# Water on ZnO $(10\bar10)$: paired and separated limits of dissociative adsorption

**Result.** Let a surface have equally many cation and oxygen sites, and let water dissociate into OH on a cation and H on an oxygen. If each H stays with its OH on a fixed pair of sites,

$$\theta_{\rm pair}=\frac{K_b\,p}{1+K_b\,p}.$$

If the OH and H fragments are distributed independently over their sites,

$$\theta_{\rm sep}=\frac{\sqrt{K_f\,p}}{1+\sqrt{K_f\,p}}.$$

Here $p$ is the water pressure. The constants $K_b$ (bound) and $K_f$ (free) are defined below; they coincide when a pair has no binding energy.

## Premises and conventions

- There are $N$ cation sites and $N$ oxygen sites, and $N\to\infty$. A cation site holds at most one OH, an oxygen site at most one H.
- Each cation site has one partner oxygen site, the one in the same surface cell. This divides the surface into $N$ site pairs.
- All fragments come from water, and water leaves as a whole molecule. The numbers of OH and H are therefore equal; call each $n$.
- Coverage is $\theta=n/N$: OH per cation site, equal to H per oxygen site. No intact water is adsorbed.
- Fragments do not interact, except for a possible binding between OH and H on the same site pair.
- The gas is ideal and in equilibrium with the surface at temperature $T$:

$$\mu=\mu^\circ(T)+k_BT\ln\frac{p}{p^\circ}.$$

## Weight of one adsorbed molecule

Let $q_{\rm OH}$ and $q_{\rm H}$ be the partition functions of one fragment on one given site. They contain its energy and vibrations, with the same energy zero as $\mu$. One arrangement of $n$ separated OH and $n$ separated H has the grand canonical weight

$$\left(q_{\rm OH}\,q_{\rm H}\,e^{\mu/k_BT}\right)^n=(K_f\,p)^n,\qquad K_f=\frac{q_{\rm OH}\,q_{\rm H}\,e^{\mu^\circ/k_BT}}{p^\circ}.$$

Binding on a site pair multiplies the weight by a factor $b$ for each bound pair. A bound pair then has weight $K_b\,p$ with

$$K_b=b\,K_f.$$

Neither constant contains the number of ways to choose sites. That number is counted separately in each limit.

## Paired limit

Premise: H cannot leave the partner site of its OH. Each site pair is either empty or holds one whole dissociated molecule.

1. Choosing $n$ of the $N$ site pairs gives $\binom{N}{n}$ arrangements.
2. The binomial theorem sums the weights:

$$\Xi=\sum_{n=0}^{N}\binom{N}{n}(K_b\,p)^n=(1+K_b\,p)^N.$$

3. Each molecule contributes one power of $p$, so the mean number follows from a logarithmic derivative:

$$\theta_{\rm pair}=\frac1N\,p\,\frac{\partial\ln\Xi}{\partial p}=\frac{K_b\,p}{1+K_b\,p}.$$

## Separated limit

Premise: protons are mobile and reach every oxygen site, and $b=1$. The positions of H are then independent of the positions of OH.

1. There are $\binom{N}{n}$ ways to place OH and, independently, $\binom{N}{n}$ ways to place H:

$$\Xi=\sum_{n=0}^{N}\binom{N}{n}^2(K_f\,p)^n.$$

2. By Stirling's formula, the logarithm of a term is $N g(\theta)$ to leading order in $N$, with

$$g(\theta)=\theta\ln(K_f\,p)-2\theta\ln\theta-2(1-\theta)\ln(1-\theta).$$

3. The first two derivatives are

$$g'(\theta)=\ln(K_f\,p)-2\ln\frac{\theta}{1-\theta},\qquad g''(\theta)=-\frac{2}{\theta(1-\theta)}<0.$$

4. Since $g$ is strictly concave, it has a single maximum. Terms at a fixed distance in $\theta$ from it are smaller by a factor exponential in $N$, while the sum has $N+1$ terms. The mean coverage therefore tends to the position of the maximum.

5. Setting $g'=0$ gives the law of mass action with one factor for each kind of site:

$$\left(\frac{\theta}{1-\theta}\right)^2=K_f\,p.$$

6. Both $\theta$ and $1-\theta$ are positive, so the positive root applies:

$$\frac{\theta}{1-\theta}=\sqrt{K_f\,p}\quad\Longrightarrow\quad\theta_{\rm sep}=\frac{\sqrt{K_f\,p}}{1+\sqrt{K_f\,p}}.$$

## One model that contains both limits

Keep the protons mobile, but let $b$ be arbitrary. Sort the site pairs by occupation, as fractions of $N$:

| State of the site pair | Fraction |
|---|---|
| empty | $f_0$ |
| OH alone | $f_1$ |
| H alone | $f_1$ |
| OH and H | $f_2$ |

The two singly occupied fractions are equal because OH and H are equally many. Hence $f_0=1-2f_1-f_2$ and $\theta=f_1+f_2$.

The number of arrangements is the multinomial coefficient $N!/[(Nf_0)!\,(Nf_1)!^2\,(Nf_2)!]$. With Stirling's formula, the logarithm of the total weight per site pair is

$$w=(f_1+f_2)\ln(K_f\,p)+f_2\ln b-f_0\ln f_0-2f_1\ln f_1-f_2\ln f_2.$$

The first two terms are linear and the rest is strictly concave, so a stationary point is the single maximum. Differentiate, using $\partial f_0/\partial f_1=-2$ and $\partial f_0/\partial f_2=-1$:

$$\frac{\partial w}{\partial f_1}=\ln(K_f\,p)-2\ln\frac{f_1}{f_0}=0\quad\Longrightarrow\quad f_1=f_0\sqrt{K_f\,p},$$

$$\frac{\partial w}{\partial f_2}=\ln(b\,K_f\,p)-\ln\frac{f_2}{f_0}=0\quad\Longrightarrow\quad f_2=f_0\,b\,K_f\,p.$$

Normalisation fixes $f_0=1/(1+2\sqrt{K_f\,p}+b\,K_f\,p)$. Therefore

$$\theta=\frac{\sqrt{K_f\,p}+b\,K_f\,p}{1+2\sqrt{K_f\,p}+b\,K_f\,p}.$$

**No binding, $b=1$.** The denominator is $(1+\sqrt{K_f\,p})^2$ and the numerator is $\sqrt{K_f\,p}\,(1+\sqrt{K_f\,p})$. One factor cancels, leaving $\theta_{\rm sep}$.

**Strong binding, $b\to\infty$ at fixed $K_b\,p$.** Now $K_f\,p=K_b\,p/b\to0$ while $b\,K_f\,p=K_b\,p$ stays fixed. The square roots vanish, leaving $\theta_{\rm pair}$.

**Finite binding.** The ratio of paired to unpaired OH is

$$\frac{f_2}{f_1}=b\sqrt{K_f\,p}.$$

Pairs are the majority when $K_f\,p>1/b^2$. At fixed finite $b$, lowering the pressure sends this ratio to zero, and $\theta/\sqrt{K_f\,p}\to1$: mobile protons recover the separated low-pressure law.

## Consequences

**Pressure dependence.** Differentiating the two isotherms gives

$$\frac{d\ln\theta_{\rm pair}}{d\ln p}=1-\theta_{\rm pair},\qquad\frac{d\ln\theta_{\rm sep}}{d\ln p}=\frac{1-\theta_{\rm sep}}{2}.$$

As $p\to0$, the slopes tend to 1 and to $1/2$.

**Crossing at equal constants.** Set $K_b=K_f=K$ and $x=\sqrt{Kp}$. Then

$$\theta_{\rm sep}-\theta_{\rm pair}=\frac{x(1-x)}{(1+x)(1+x^2)}.$$

Separation raises the coverage for $Kp<1$ and lowers it for $Kp>1$. Both coverages are $1/2$ at $Kp=1$.

**Reason for the crossing.** Adding one molecule changes the configurational entropy by $k_B\ln[(1-\theta)/\theta]$ in the paired limit and by twice this amount in the separated limit. The change is positive below half coverage and negative above it. Doubling it favours adsorption below half coverage and opposes it above.

**Chance partners.** For $b=1$, the share of OH groups with H on the partner oxygen is $f_2/\theta_{\rm sep}=\theta_{\rm sep}$, the probability that any given oxygen site is occupied.

## Numerical illustration: ZnO $(10\bar10)$ with mobile protons

**Site density.** Wurtzite has two Zn and two O per bulk cell. Their fractional coordinates normal to $(10\bar10)$ are $1/3$ and $2/3$, with one Zn and one O at each value. A bulk-terminated top plane thus has one Zn and one O in each rectangle $a\times c$. The density of site pairs is

$$\sigma=\frac{1}{a\,c}.$$

With the compiled room-temperature values $a=$ 3.25 Å and $c=$ 5.207 Å (listed by arXiv:1206.3780), $\sigma=$ 5.91 × 10¹⁴ cm$^{-2}$. The model keeps this density at the adsorption temperature.

**Equilibrium constant.** Write the standard free energy of dissociative adsorption, without configurational entropy, as $\Delta H^\circ-T\Delta S^\circ$ per molecule. The definition of $K_f$ becomes

$$K_f=\frac{1}{p^\circ}\exp\left(\frac{\Delta S^\circ}{k_B}-\frac{\Delta H^\circ}{k_BT}\right).$$

Assumed model parameters: $\Delta H^\circ=$ −1.0 eV, $\Delta S^\circ=$ −1.5 meV/K, and no pair binding, so $K_b=K_f=K$. The conditions are $T=$ 450 K and $p^\circ=$ 10⁵ Pa. They give $K=$ 0.0436 Pa$^{-1}$.

**Coverages.** The paired column describes the same surface with each proton confined to its partner site.

| $p$ (Pa) | $Kp$ | $\theta_{\rm pair}$ | $\theta_{\rm sep}$ |
|---|---|---|---|
| 1 | 0.0436 | 0.0418 | 0.173 |
| 22.9 | 1 | 1/2 | 1/2 |
| 100 | 4.36 | 0.814 | 0.676 |

At 1 Pa the mobile protons give an OH density $\sigma\theta_{\rm sep}=$ 1.02 × 10¹⁴ cm$^{-2}$, against 2.47 × 10¹³ cm$^{-2}$ for confined pairs. The ratio is 4.13. At 100 Pa the order is reversed, as the crossing at $Kp=1$ requires. These coverages belong to the model with its assumed $\Delta H^\circ$ and $\Delta S^\circ$.

The plot below shows both isotherms against pressure at $T=$ 450 K, with the same constant $K$ for paired and separated fragments. They cross at half coverage, at $p=$ 22.9 Pa. The separated isotherm lies higher below this pressure and lower above it, so its rise is spread over a wider range of pressure.

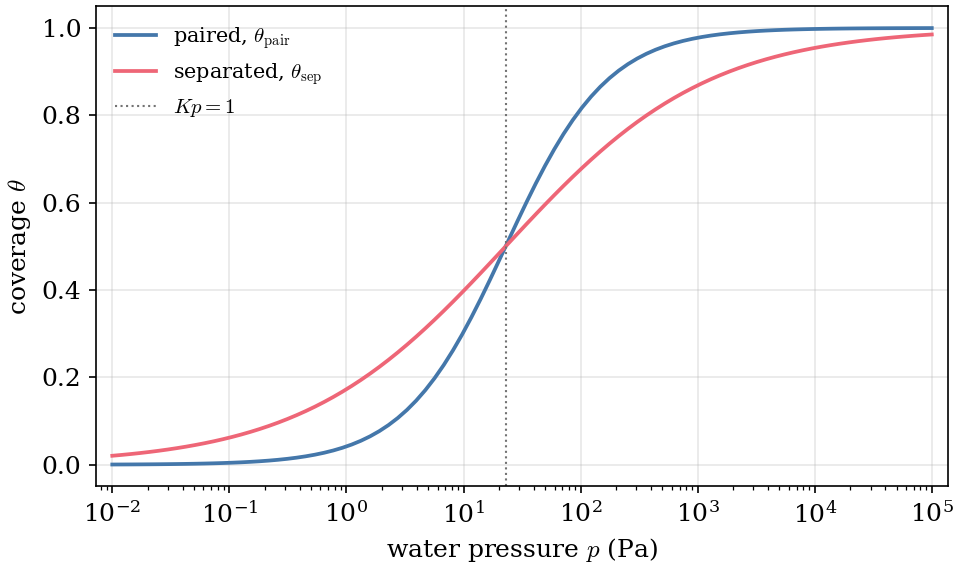

